# The Wheeler incremental inductance rule

Let every conductor wall of a transmission line recede into its metal by a small distance $n$. The external inductance per unit length $L'$ rises, and its slope fixes the conductor loss:

$$R'=\frac{R_s}{\mu_0}\frac{dL'}{dn},\qquad \alpha_c=\frac{R_s}{2\mu_0Z_0}\frac{dL'}{dn}.$$

Here $R'$ is the series resistance per length, $R_s$ the surface resistance, $Z_0$ the characteristic impedance of the lossless line and $\alpha_c$ the amplitude attenuation in nepers per length. Two derivations follow. Cover the lines after each **Predict** until you have an answer.

## Conventions

- Fields vary as $e^{j\omega t}$, and phasors are peak amplitudes. The line runs along $z$. One conductor carries $I$ and the other returns $-I$.
- The dielectric is lossless and homogeneous. Metals and dielectric have permeability $\mu_0$, and all metal has the same resistivity $\rho$.
- $C_1$ and $C_2$ are the wall contours of the signal and return conductors in the cross-section, and $C$ is both together. The unit normal $\nu$ points from the dielectric into the metal, so $n>0$ moves a wall along $+\nu$.
- The external inductance $L'$ is that of perfect conductors with the same walls.
- The skin depth is $\delta=\sqrt{2\rho/(\omega\mu_0)}$, and $R_s=\rho/\delta=\omega\mu_0\delta/2$.
- Metal thickness, radii of curvature and the distance over which the wall field varies are all large compared with $\delta$. Results are leading order in $\delta$.

**Predict.** Two wide parallel plates of width $w$ and separation $d$ have $L'=\mu_0d/w$ if edge fields are ignored. What is $dL'/dn$?

Both walls recede, so the separation becomes $d+2n$ and $dL'/dn=2\mu_0/w$. The rule gives $R'=2R_s/w$: one sheet of resistance $R_s/w$ for each plate, in series.

## Route 1: energy accounts

This route computes the heat in the walls, then the mechanical work done when the walls yield. Both turn out to contain the same contour integral.

### Step 1: the heat

Let $H$ be the tangential magnetic field at a point of the wall, and let $x$ be the depth into the metal. With the curvature neglected, the field in the metal obeys

$$\frac{d^2H}{dx^2}=\gamma^2H,\qquad \gamma^2=\frac{j\omega\mu_0}{\rho},\qquad \gamma=\frac{1+j}{\delta}.$$

The decaying solution is $He^{-\gamma x}$. By Ampère's law the current density has magnitude $|J|=|\gamma H|e^{-x/\delta}$, so $|J|^2=(2|H|^2/\delta^2)e^{-2x/\delta}$. The mean heat per wall area is

$$\frac{\rho}{2}\int_0^\infty|J|^2dx=\frac{\rho|H|^2}{2\delta}=\frac12R_s|H|^2.$$

To leading order $H$ is the wall field of the lossless line. Setting the heat per length equal to $\frac12R'|I|^2$ gives

$$R'=\frac{R_s}{|I|^2}\oint_C|H|^2\,dl.\tag{1}$$

**Predict.** The heat per wall area goes as $|H|^2$. Which static force on the walls also goes as $H^2$?

### Step 2: the work

It is the magnetic pressure. Replace the metal by perfect conductors carrying a steady current $I$. The transverse magnetic field of a lossless TEM line has the same pattern as this static field, so $|H|^2/|I|^2$ is the same at each wall point.

The surface current per width equals $H$. The flux density is $\mu_0H$ on its dielectric side and zero on its metal side, with mean $\mu_0H/2$. The force per area is therefore $\frac12\mu_0H^2$, directed into the metal.

Now let all walls yield by $dn$. Per unit length of line, the field does the work

$$dA=\frac{\mu_0}{2}\,dn\oint_CH^2\,dl.$$

**Predict.** The conductors are closed at both ends of a long line and no source is attached. What stays fixed, the current or the flux?

A perfectly conducting loop keeps its flux. Let $\Phi$ be the flux per unit length. The stored energy per length is $W=\Phi^2/(2L')$, and no source supplies energy, so the work comes from $W$:

$$dA=-dW=\frac{\Phi^2}{2L'^2}\,dL'=\frac12I^2\,dL'.$$

Equating the two expressions for $dA$ yields

$$\frac{dL'}{dn}=\frac{\mu_0}{I^2}\oint_CH^2\,dl.\tag{2}$$

### Step 3: combine

Substituting (2) into (1) gives

$$R'=\frac{R_s}{\mu_0}\frac{dL'}{dn}.$$

For the attenuation, the wave carries the power $P=\frac12Z_0|I|^2$ and loses $\frac12R'|I|^2$ per length. Since $P\propto e^{-2\alpha_cz}$,

$$2\alpha_cP=\frac12R'|I|^2\quad\Longrightarrow\quad\alpha_c=\frac{R'}{2Z_0}=\frac{R_s}{2\mu_0Z_0}\frac{dL'}{dn}.$$

## Route 2: a wall displaced by a complex distance

This route uses neither heat nor force. It compares two boundary conditions.

### Step 1: the condition at a real metal wall

Let $\psi$ be the $z$ component of the vector potential, and let $\varphi_k$ be the scalar potential of conductor $k$, uniform over its cross-section. Define $\Lambda_k$ by $-\partial\varphi_k/\partial z=j\omega\Lambda_k$. The longitudinal electric field in the metal is then

$$E_z=-j\omega\psi-\frac{\partial\varphi_k}{\partial z}=j\omega(\Lambda_k-\psi).$$

**Predict.** What value must $\psi$ approach deep in the metal?

The electric field vanishes there, so $\psi\to\Lambda_k$. Near a locally flat wall, $E_z$ decays as $e^{-\gamma x}$ with $\gamma=(1+j)/\delta$. Hence $\psi=\Lambda_k-Fe^{-\gamma x}$ for some amplitude $F$, and at the wall $\partial\psi/\partial\nu=\gamma F$. Eliminating $F$ gives

$$\psi+p\,\frac{\partial\psi}{\partial\nu}=\Lambda_k\ \text{ on }C_k,\qquad p=\frac1\gamma=\frac{(1-j)\delta}{2}.\tag{3}$$

Both $\psi$ and its normal derivative are continuous at the wall because the permeabilities are equal. Condition (3) therefore applies to the field in the dielectric.

### Step 2: the condition at a receded perfect wall

On a perfect conductor $\psi$ equals $\Lambda_k$ at the wall itself. Let that wall lie a distance $n$ behind the original contour.

**Predict.** Expand $\psi$ from the original contour to first order in $n$. What condition appears?

$$\psi+n\,\frac{\partial\psi}{\partial\nu}=\Lambda_k\ \text{ on }C_k.\tag{4}$$

Conditions (3) and (4) have the same form. The metal acts as a perfect wall displaced by the complex distance $p$.

### Step 3: why a complex distance is allowed

Take the cross-section to be small compared with the wavelength divided by $2\pi$, so that $\psi$ satisfies Laplace's equation in the dielectric. Choose the gauge $\Lambda_2=0$. Ampère's law fixes the current:

$$\oint_{C_1}\frac{\partial\psi}{\partial\nu}\,dl=\mu_0I.$$

Write $\psi=\psi_0+p\psi_1$ and $\Lambda_1=\Lambda_{10}+p\Lambda_{11}$ at fixed $I$. The terms linear in $p$ are

$$\psi_1=\Lambda_{11}-\frac{\partial\psi_0}{\partial\nu}\ \text{on }C_1,\qquad \psi_1=-\frac{\partial\psi_0}{\partial\nu}\ \text{on }C_2,\qquad \oint_{C_1}\frac{\partial\psi_1}{\partial\nu}\,dl=0.$$

The distance $p$ has dropped out of this problem. The coefficient $G=\Lambda_{11}/I$ is therefore the same real number whether the displacement is real or complex. A real displacement identifies it as $G=dL'/dn$.

### Step 4: read off the impedance

The line voltage is $V=\varphi_1-\varphi_2$, and the series impedance per length $Z'$ is defined by $-\partial V/\partial z=Z'I$. With $\Lambda_2=0$ this gives

$$Z'=\frac{j\omega\Lambda_1}{I}=j\omega\left[L'+\frac{(1-j)\delta}{2}\frac{dL'}{dn}\right].$$

**Predict.** Which part of the complex displacement produces resistance?

The imaginary part does, since $j\cdot(-j)=1$. The real part of $Z'$ is

$$R'=\frac{\omega\delta}{2}\frac{dL'}{dn}=\frac{R_s}{\mu_0}\frac{dL'}{dn}.$$

The real part of $p$ adds an internal reactance $\frac{\omega\delta}{2}\,dL'/dn$, which equals $R'$.

For the attenuation, let $C'$ be the capacitance per length and let waves vary as $e^{-\Gamma z}$. Then, to first order in $p$,

$$\Gamma=\sqrt{Z'\,j\omega C'}=j\omega\sqrt{L'C'}\left[1+\frac{(1-j)\delta}{4L'}\frac{dL'}{dn}\right].$$

With $Z_0=\sqrt{L'/C'}$, the real part is

$$\alpha_c=\frac{\omega\delta}{4Z_0}\frac{dL'}{dn}=\frac{R_s}{2\mu_0Z_0}\frac{dL'}{dn}.$$

## What each route assumes

| Premise | Route 1 | Route 2 |
|---|---|---|
| Metal thick and smooth on the scale of $\delta$ | gives the heat $\frac12R_s\lvert H\rvert^2$ | gives condition (3) |
| Small loss | wall field taken from the lossless line | terms beyond first order in $p$ dropped |
| Field in the dielectric | lossless TEM wave | Laplace's equation for $\psi$, cross-section small compared with the wavelength over $2\pi$ |
| Potential in the metal | not used | $\varphi_k$ uniform over each conductor section |
| Energy principle | heat balance, and virtual work at fixed flux | not used |

A mathematically sharp edge has zero radius of curvature and violates the first premise in both routes.

Equal $R_s$ on all walls was used to take it outside the integral in (1). If the two conductors differ, move their walls separately by $n_1$ and $n_2$. The same steps of Route 1 then give

$$R'=\frac{1}{\mu_0}\left(R_{s1}\frac{\partial L'}{\partial n_1}+R_{s2}\frac{\partial L'}{\partial n_2}\right).\tag{5}$$

## Worked example: a round-trace microstrip in oxide

Take a model metal trace above a wide, thick ground plane, at 77 GHz. The trace has a round section of diameter 4 µm, which keeps its wall smooth, and its centre lies 6 µm above the plane. Oxide fills all the space above the plane. The metal has an assumed resistivity of 2 × 10⁻⁸ Ω m, and the oxide an assumed relative permittivity $\varepsilon_r$ of 4. The results below belong to this model.

### The inductance

Let $a$ be the trace radius, $h$ the height of its centre and $s=\sqrt{h^2-a^2}$. Place a line current $I$ at height $s$ and its image $-I$ at height $-s$. With $r_1$ and $r_2$ the distances to them,

$$\psi=\frac{\mu_0I}{2\pi}\ln\frac{r_2}{r_1}.$$

This vanishes on the plane. At height $y$ on the trace wall, $r_1^2=2y(h-s)$ and $r_2^2=2y(h+s)$. The ratio $r_2/r_1$ is constant there, so the circle is a valid perfect wall. Dividing its potential by $I$ gives

$$L'=\frac{\mu_0}{2\pi}\ln\frac{h+s}{a}=\frac{\mu_0}{2\pi}\operatorname{arcosh}\frac ha.$$

**Predict.** When all walls recede by $n$, what replaces $a$ and $h$?

The trace shrinks to radius $a-n$. The plane sinks, so the height becomes $h+n$. Differentiating at $n=0$,

$$\frac{dL'}{dn}=\frac{\mu_0}{2\pi a}\sqrt{\frac{h+a}{h-a}}.$$

### A check through the wall field

The gradient of $\psi$ gives $H=Is/(2\pi ay)$ on the trace and $H=Is/[\pi(x^2+s^2)]$ on the plane, where $x$ is now the horizontal distance from the trace axis. The two parts of the integral in (2) are

$$\frac1{I^2}\oint_{\rm trace}H^2dl=\frac{h}{2\pi as},\qquad \frac1{I^2}\int_{\rm plane}H^2dx=\frac1{2\pi s}.$$

Their sum is $(h+a)/(2\pi as)$, which equals $(dL'/dn)/\mu_0$. The plane's share of the loss is $a/(h+a)$, here 0.250. Forgetting to move the plane would lose that share.

### The numbers

The oxide is homogeneous, so $Z_0=L'c/\sqrt{\varepsilon_r}$, with $c$ the speed of light in vacuum.

| Quantity | Value |
|---|---|
| Skin depth $\delta$ | 257 nm |
| Surface resistance $R_s$ | 0.0780 Ω |
| External inductance $L'$ | 0.353 nH/mm |
| Slope $dL'/dn$ | 0.141 H/m² |
| Characteristic impedance $Z_0$ | 52.8 Ω |
| Resistance $R'$ | 8.77 Ω/mm |
| Attenuation $\alpha_c$ | 0.0830 Np/mm |
| Attenuation in decibels | 0.721 dB/mm |

Three ratios test the premises. The skin depth is 0.128 of the trace radius. The resistance is 0.0514 of the external reactance $\omega L'$. The centre height times $2\pi$, divided by the wavelength in the oxide, is 0.0194.

### How much does curvature matter?

An isolated round wire with a distant concentric return gives a direct test, since its field can be solved without flattening the wall. In the wire $E_z\propto I_0(\gamma r)$, where $r$ is the distance from the axis and $I_0$, $I_1$ are modified Bessel functions. Faraday's law and $I=2\pi aH$ then give the wire's resistance

$$R'_{\rm wire}=\frac{R_s}{2\pi a}\operatorname{Re}\left[(1+j)\frac{I_0(\gamma a)}{I_1(\gamma a)}\right].$$

The incremental rule gives $R_s/(2\pi a)$ for the wire's share. At the present $a/\delta$ the bracket's real part is 1.067, so for this isolated wire the rule is low by 6.3 percent.

The Bessel solution for the isolated round wire is compared with the incremental rule, both as resistances divided by $R_s/(2\pi a)$ and plotted against $a/\delta$. The rule is low over the whole range shown, most of all where the radius is close to the skin depth, and the gap narrows steadily as $a/\delta$ grows. The vertical line marks the present wire, at $a/\delta=$ 7.80.

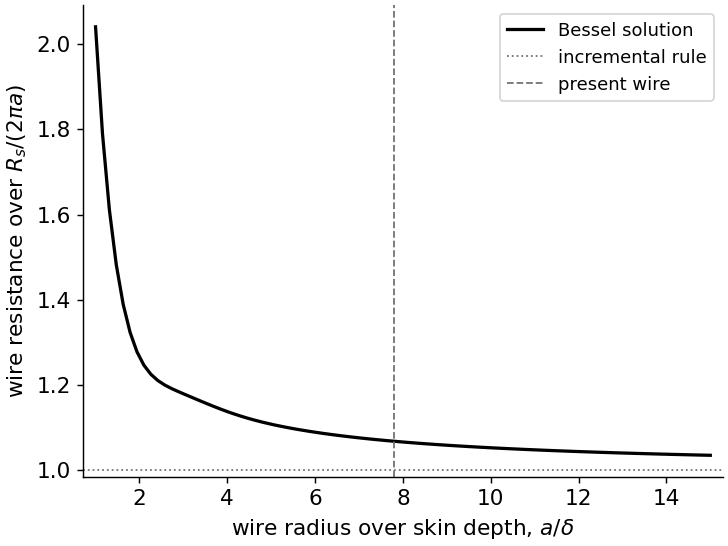

## Final prediction

The ground metal is replaced by one with four times the resistivity, and the trace stays as it is. By what factor does $R'$ rise?

Since $R_s\propto\sqrt\rho$, the surface resistance of the plane doubles. Equation (5) doubles only the plane's share, so the factor is $1+a/(h+a)$, here 1.25. The external inductance is unchanged, and to leading order $\alpha_c$ rises by the same factor.